Dear colleague,

Your loop thermometer turns the time-averaged square of a noise current into a temperature. Its statistical error follows from the statistics of that average, which I derive here for an averaging time $t$. The result has three parts: a growth rate for exponential moments, a rate function for rare readings, and a variance.

## 1. The loop and its premises

Let $x$ be the current in a closed loop of resistance $R$ and inductance $L$ at temperature $T$. I assume the following.

- The resistor produces a classical Gaussian white voltage $V$ with zero mean and $\langle V(t)V(t')\rangle=2k_BTR\,\delta(t-t')$.
- $R$, $L$ and $T$ are constant, and $L$ is known.
- The SQUID reads $x(t)$ continuously, adds no noise and does not act back on the loop.
- The loop is in equilibrium when the averaging starts.

Kirchhoff's law, $L\,\dot x=-Rx+V$, is then the Ornstein-Uhlenbeck equation

$$dx=-\gamma x\,dt+\sqrt{2D}\,dW,\qquad \gamma=\frac RL,\qquad D=\frac{k_BTR}{L^2},$$

where $W$ is a standard Wiener process, $\langle dW^2\rangle=dt$. In the stationary state $d\langle x^2\rangle/dt=-2\gamma\langle x^2\rangle+2D=0$. The current is therefore Gaussian with zero mean and variance

$$\sigma^2=\frac D\gamma=\frac{k_BT}{L}.$$

This is equipartition, $\tfrac12L\langle x^2\rangle=\tfrac12k_BT$. Define

$$Y=\int_0^t x(t')^2\,dt',\qquad a=\frac Yt,\qquad T_{\rm est}=\frac{L\,a}{k_B}.$$

Since $\langle a\rangle=\sigma^2$, the estimate has the mean $\langle T_{\rm est}\rangle=T$ for every $t$.

## 2. The exponential moment at finite time

We need $G(s,t)=\langle e^{sY}\rangle$ for real $s$. Take $s\le0$ first and fix the starting current $x$. I look for a function $u(x,t)$ that satisfies

$$\partial_tu=D\,\partial_x^2u-\gamma x\,\partial_xu+s x^2u,\qquad u(x,0)=1. \tag{1}$$

Insert $u=\exp[A(t)+\tfrac12B(t)x^2]$. Then $\partial_xu=Bx\,u$ and $\partial_x^2u=(B+B^2x^2)u$. Comparing the powers of $x$ gives

$$\dot A=DB,\qquad \dot B=2\,(DB^2-\gamma B+s),\qquad A(0)=B(0)=0.$$

The substitution $B=-\dot\varphi/(2D\varphi)$ makes the second equation linear:

$$\ddot\varphi+2\gamma\dot\varphi+4Ds\,\varphi=0,\qquad \varphi(0)=1,\quad\dot\varphi(0)=0.$$

With the abbreviation

$$\rho(s)=\sqrt{\gamma^2-4Ds}$$

the characteristic roots are $-\gamma\pm\rho$, and the initial values select

$$\varphi=e^{-\gamma t}\Big[\cosh\rho t+\frac\gamma\rho\sinh\rho t\Big],\qquad \dot\varphi=e^{-\gamma t}\,\frac{\rho^2-\gamma^2}{\rho}\sinh\rho t .$$

From $\dot A=DB=-\dot\varphi/(2\varphi)$ follows $A=-\tfrac12\ln\varphi$, so that

$$u(x,t)=\varphi^{-1/2}\exp\!\Big[-\frac{\dot\varphi}{4D\varphi}\,x^2\Big].$$

**Why $u$ is the required average.** For $0\le\tau\le t$ consider

$$M_\tau=\exp\!\Big[s\int_0^\tau x(t')^2dt'\Big]\,u\big(x(\tau),t-\tau\big).$$

By Itô's formula the drift of $M_\tau$ is the exponential factor times $s x^2u-\partial_tu-\gamma x\,\partial_xu+D\,\partial_x^2u$, which vanishes by (1). For $s\le0$ we have $\rho\ge\gamma$, hence $\dot\varphi\ge0$, $\varphi\ge1$ and $0<u\le1$. So $M_\tau$ is a bounded local martingale, and therefore a martingale. Equating its means at $\tau=0$ and $\tau=t$ gives $u(x,t)=\langle e^{sY}\rangle_{x(0)=x}$.

**Average over the starting current.** For a centred Gaussian of variance $\sigma^2$, $\langle e^{Bx^2/2}\rangle=(1-B\sigma^2)^{-1/2}$ when $B\sigma^2<1$. Here $B\le0$, and with $\sigma^2=D/\gamma$,

$$G=\Big[\varphi+\frac{\dot\varphi}{2\gamma}\Big]^{-1/2}.$$

Inserting $\varphi$ and $\dot\varphi$ gives

$$G(s,t)=\frac{e^{\gamma t/2}}{\sqrt{K(s,t)}},\qquad K=\cosh\rho t+\frac{\gamma^2+\rho^2}{2\gamma\rho}\sinh\rho t. \tag{2}$$

## 3. Extension to positive $s$

Positive $s$ weights large currents, so the average may diverge. Let $s_c=\gamma^2/(4D)$, the value at which $\rho=0$.

$K$ is even in $\rho$, so it is a power series in $\rho^2=\gamma^2-4Ds$ and an entire function of $s$. For $s<s_c$ both terms of $K$ are positive, and at $s_c$ the limit is $K=1+\gamma t/2$. Hence the smallest real zero $s_*(t)$ of $K$, if there is one, lies above $s_c$.

Because $Y\ge0$, Landau's theorem for Laplace transforms applies: if $\langle e^{sY}\rangle$ converges up to a finite abscissa and no further, that abscissa is a singular point of the function. Formula (2) is analytic at each real $s<s_*(t)$. The average is therefore finite and equal to (2) for all these $s$, which include all $s\le s_c$.

For $s>s_c$ write $\rho=i\omega$ with $\omega=\sqrt{4Ds-\gamma^2}$. Then

$$K=\cos\omega t+\frac{\gamma^2-\omega^2}{2\gamma\omega}\sin\omega t,$$

which equals $-1$ at $\omega t=\pi$. Fix $s>s_c$ and let $t\ge\pi/\omega(s)$. Some $s'$ with $s_c<s'\le s$ satisfies $\omega(s')t=\pi$, so $K$ has changed sign between $s_c$ and $s'$, and $s_*(t)<s'\le s$. As $s$ rises to $s_*$, (2) diverges. Since $\langle e^{sY}\rangle$ does not decrease with $s$, it is infinite from $s_*$ on, and in particular at the chosen $s$.

## 4. The growth rate

Define the scaled cumulant generating function

$$\lambda(s)=\lim_{t\to\infty}\frac1t\ln G(s,t).$$

For $s<s_c$, the hyperbolic functions in (2) give

$$e^{-\rho t}K\;\to\;\frac12\Big[1+\frac{\gamma^2+\rho^2}{2\gamma\rho}\Big]=\frac{(\gamma+\rho)^2}{4\gamma\rho}.$$

This limit is finite and positive, so its logarithm divided by $t$ vanishes. What remains is

$$\boxed{\;\lambda(s)=\frac{\gamma-\sqrt{\gamma^2-4Ds}}{2},\qquad s<\frac{\gamma^2}{4D}\;}$$

At $s=s_c$ the factor $1+\gamma t/2$ grows as a power of $t$, and $\lambda(s_c)=\gamma/2$. For $s>s_c$, Section 3 gives $\lambda=+\infty$.

## 5. The rate function

The derivative $\lambda'(s)=D/\rho(s)$ exists for $s<s_c$ and diverges as $s\to s_c$ from below. Moreover $\lambda$ is finite around $s=0$ and lower semicontinuous. These are the conditions of the Gärtner-Ellis theorem. It states that the probability of finding $a$ in an interval decays as $e^{-tI}$ to leading exponential order, with $I$ taken at its smallest value in the interval and

$$I(a)=\sup_s\,[\,sa-\lambda(s)\,].$$

For $a>0$ the maximum satisfies $a=D/\rho$. As $s$ runs from $-\infty$ to $s_c$, $D/\rho$ rises monotonically from $0$ to $\infty$, so there is one solution:

$$\rho=\frac Da,\qquad s_a=\frac{1}{4D}\Big(\gamma^2-\frac{D^2}{a^2}\Big).$$

Insert it:

$$I(a)=\frac{\gamma^2a}{4D}-\frac{D}{4a}-\frac\gamma2+\frac{D}{2a}
=\frac{\gamma^2a^2-2\gamma aD+D^2}{4Da},$$

that is,

$$\boxed{\;I(a)=\frac{(\gamma a-D)^2}{4Da},\qquad a>0\;}$$

For $a\le0$, letting $s\to-\infty$ gives $I=+\infty$, in accord with $x^2\ge0$.

**A second route to the same function.** Consider a loop with the same $D$ but relaxation rate $\rho=D/a$. Its stationary variance is $D/\rho=a$, so the value $a$ is typical for it. By Girsanov's theorem, the relative entropy of its paths with respect to those of your loop grows per unit time as the mean squared drift difference divided by $4D$:

$$\frac{\langle(\gamma-\rho)^2x^2\rangle}{4D}=\frac{(\gamma-D/a)^2\,a}{4D}=I(a).$$

The rate of a rare reading thus equals the entropy rate of a loop that relaxes at $D/a$ instead of $\gamma$.

## 6. A bound at finite time

Equation (2) also controls the tails before the limit $t\to\infty$. Subtracting $e^{\rho t}=\cosh\rho t+\sinh\rho t$ from $K$ gives

$$K-e^{\rho t}=\frac{(\gamma-\rho)^2}{2\gamma\rho}\sinh\rho t\ge0 .$$

Hence $G(s,t)\le e^{(\gamma-\rho)t/2}=e^{\lambda(s)t}$ for every $t>0$ and $s<s_c$.

Let $b>D/\gamma$. Then $s_b>0$, and Markov's inequality gives

$$P(a\ge b)\le e^{-s_bbt}\,G(s_b,t)\le e^{-tI(b)}.$$

For $0<b<D/\gamma$ we have $s_b<0$, and the same steps give $P(a\le b)\le e^{-tI(b)}$.

In terms of temperature, set $b=(1+\epsilon)D/\gamma$ with $\epsilon>-1$. Then $(\gamma b-D)^2=D^2\epsilon^2$ and $4Db=4D^2(1+\epsilon)/\gamma$, so

$$I=\frac{\gamma\,\epsilon^2}{4(1+\epsilon)}. \tag{3}$$

For $0<\epsilon<1$ the rate at $+\epsilon$ is smaller than the rate at $-\epsilon$. By the theorem of Section 5, at fixed $\epsilon$ and sufficiently long averaging time, a reading too high by the fraction $\epsilon$ or more is therefore more probable than one too low by the fraction $\epsilon$ or more.

The plot below shows $I/\gamma$ from (3) against $\epsilon$, together with the parabola $\epsilon^2/4$, its leading term for small $\epsilon$; in this scaled form the curves hold for any $R$, $L$ and $T$. The two agree near the true temperature, but the full rate rises above the parabola for readings that are too low and stays below it for readings that are too high.

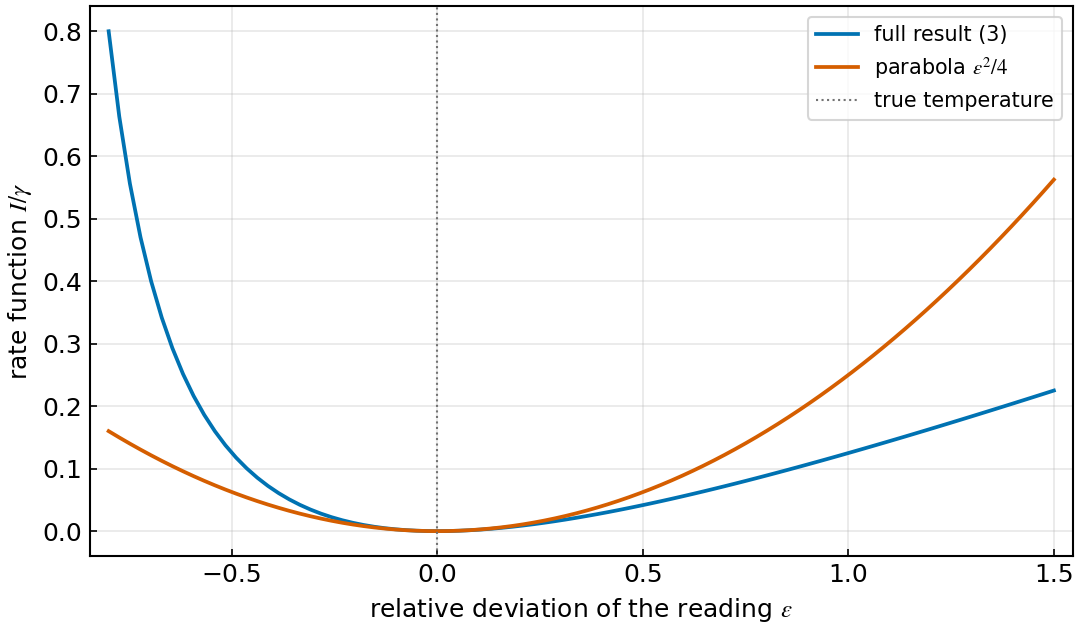

## 7. The variance of the reading

The ordinary error bar follows from the correlation function. For $\tau\ge0$, $x(t'+\tau)$ equals $e^{-\gamma\tau}x(t')$ plus noise independent of $x(t')$, so

$$\langle x(t')\,x(t'+\tau)\rangle=\sigma^2e^{-\gamma\tau}.$$

Isserlis' theorem for Gaussian variables gives the covariance of the squares as twice the square of this function, $2\sigma^4e^{-2\gamma\tau}$. In the double time integral for $\operatorname{Var}a$, the separation $\tau$ occurs with weight $2(t-\tau)$:

$$\operatorname{Var}a=\frac{2}{t^2}\int_0^t(t-\tau)\,2\sigma^4e^{-2\gamma\tau}\,d\tau .$$

The elementary integral is

$$\int_0^t(t-\tau)e^{-2\gamma\tau}d\tau=\frac{t}{2\gamma}-\frac{1-e^{-2\gamma t}}{4\gamma^2}.$$

Dividing by $\langle a\rangle^2=\sigma^4$,

$$\boxed{\;\frac{\operatorname{Var}a}{\langle a\rangle^2}=\frac{2}{\gamma t}-\frac{1-e^{-2\gamma t}}{(\gamma t)^2}\;} \tag{4}$$

The subtracted term is positive, so $2/(\gamma t)$ is an upper bound at every $t$. It is also the leading term for $\gamma t\to\infty$. The growth rate gives the same leading term: $\lambda''(0)=2D^2/\gamma^3$, and $\lambda''(0)/(t\sigma^4)=2/(\gamma t)$.

Since $T_{\rm est}$ is proportional to $a$, (4) is also its relative variance. The relative standard error is the square root:

$$\frac{\Delta T}{T}\simeq\sqrt{\frac{2}{\gamma t}}=\sqrt{\frac{2L}{Rt}}\qquad(\gamma t\to\infty).$$

The temperature has cancelled. At fixed $R$ and $L$, halving the leading error takes four times the averaging time.

## 8. Numbers for a copper loop at 0.1 K

Take a model of your copper loop with an assumed resistance of 1 mΩ and an assumed total inductance of 10⁻⁶ H. Let it sit at 0.1 K and average for 100 s. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| relaxation rate | $\gamma=R/L$ | 1000 s⁻¹ |
| rms current | $\sqrt{k_BT/L}$ | 1.18 nA |
| relative standard error | square root of (4) | 0.447 % |
| standard error of the temperature | $\Delta T$ | 0.447 mK |

Now ask how probable a reading is that misses the true temperature by 2 % or more. With (3), the bounds of Section 6 give at most 5.52 × 10⁻⁵ for a reading too high and at most 3.70 × 10⁻⁵ for one too low. The probability of a miss on either side is therefore at most 9.23 × 10⁻⁵.